Nalini and Tomasz can hold a cation, X–CH₂–CH₂⁺, in one of two rigid frames, with torsion angle $\theta$ fixed at 30° or 60°. They want the frame in which the filled bonds beside the cationic carbon donate more to its empty orbital $p$, giving the larger stabilisation $D$. Their X is a poor donor: its bond, fully aligned with $p$, would give $A_X = 10$ kJ/mol. The markers are Hartree–Fock results for isolated cations rotated rigidly; the curves come from a model in which each bond donates as the squared cosine of its angle to $p$.

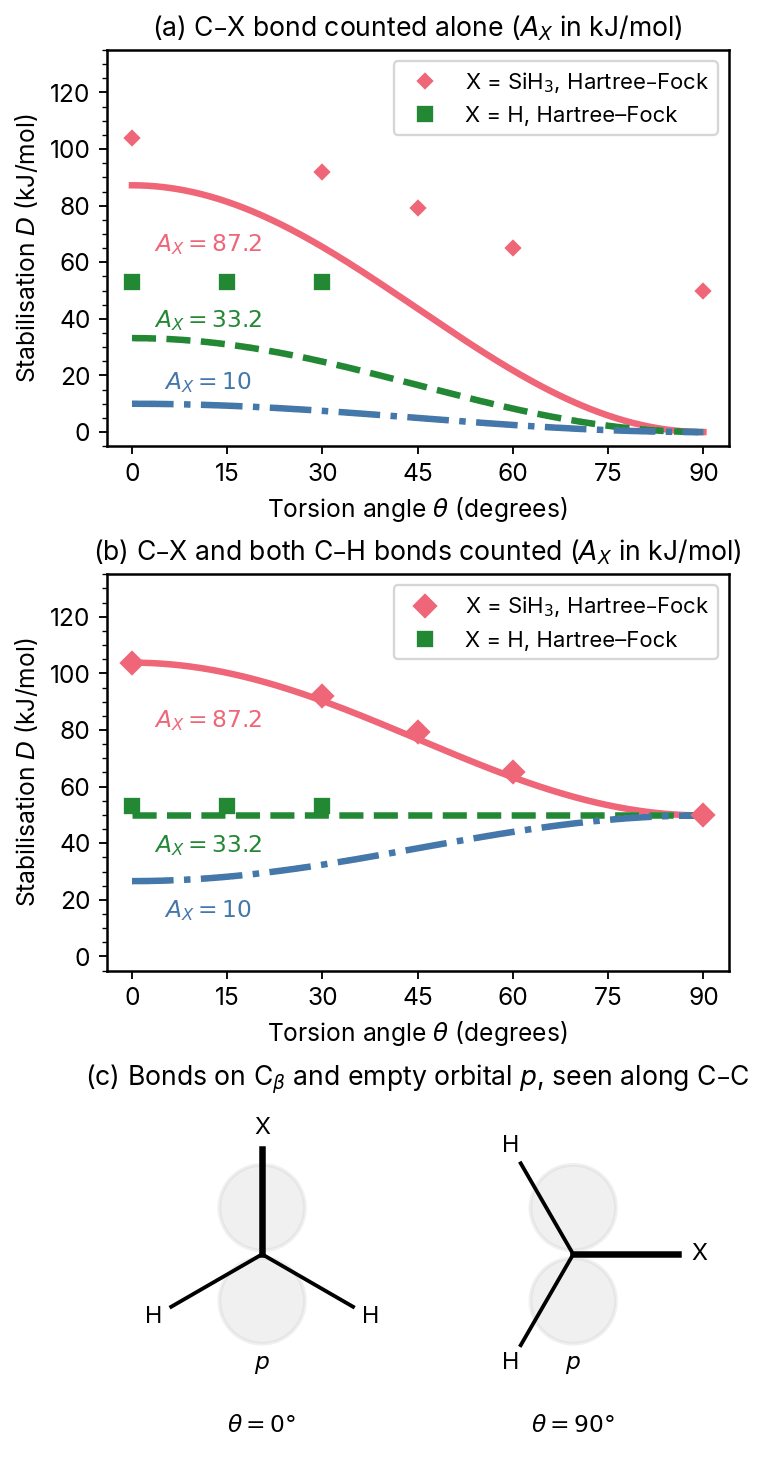

**Nalini:** The 30° frame. The blue curve in (a) falls all the way to the right, so X should stay close to $p$.

**Tomasz:** I'd take 60°. In (b) the blue curve climbs.

**Nalini:** Neither blue curve has a computed point on it. Why trust yours?

**Tomasz:** Because of the last salmon diamond in (a), at 90°. Compare it with the right-hand drawing in (c). The C–X bond lies across $p$ and can't donate. How much stabilisation is left?

**Nalini:** Nearly half of what there was at 0°, while the curve beneath it has reached zero. So the two C–H bonds are donating?

**Tomasz:** They're the donors the curves in (a) leave out. Each stands 30° from the $p$ axis, and $\cos^2 30° = 3/4$, so together they count as 1.5 aligned C–H bonds. Divide the diamond's height by 1.5.

**Nalini:** About 33 kJ/mol for one aligned C–H bond, if the contributions simply add. That's over three times what my X can give. Turning X towards $p$ turns better donors away from it.

**Tomasz:** Now price the two frames. From 30° to 60°, $\cos^2\theta$ drops from 3/4 to 1/4, so X loses half of its 10. The C–H pair gains half of 33.

**Nalini:** Minus 5, plus about 17: a net gain near 12 kJ/mol. The blue curve in (b) rises by that much between the same angles. I withdraw the 30° frame. Would you say the same for silyl?

**Tomasz:** No, there I'd choose 30°. Follow the diamonds from 30° to 60°: the move costs about 27 kJ/mol. But the frame would also have to stop silicon from bridging the two carbons, which it would do in the free cation.

**Nalini:** And the green dashed line in (b) is the dividing case. If X donates exactly as well as C–H, the angle makes no difference.

**Tomasz:** That's the selection rule: a weaker donor than C–H goes in the 60° frame, a stronger one in the 30° frame. For a close call I'd want a new calculation, since the donor strengths are defined only to within about 10 kJ/mol. $D$ also leaves out steric and electrostatic differences between the frames.

**Nalini:** Ours is weak by a wide margin. For donation, we order the 60° frame.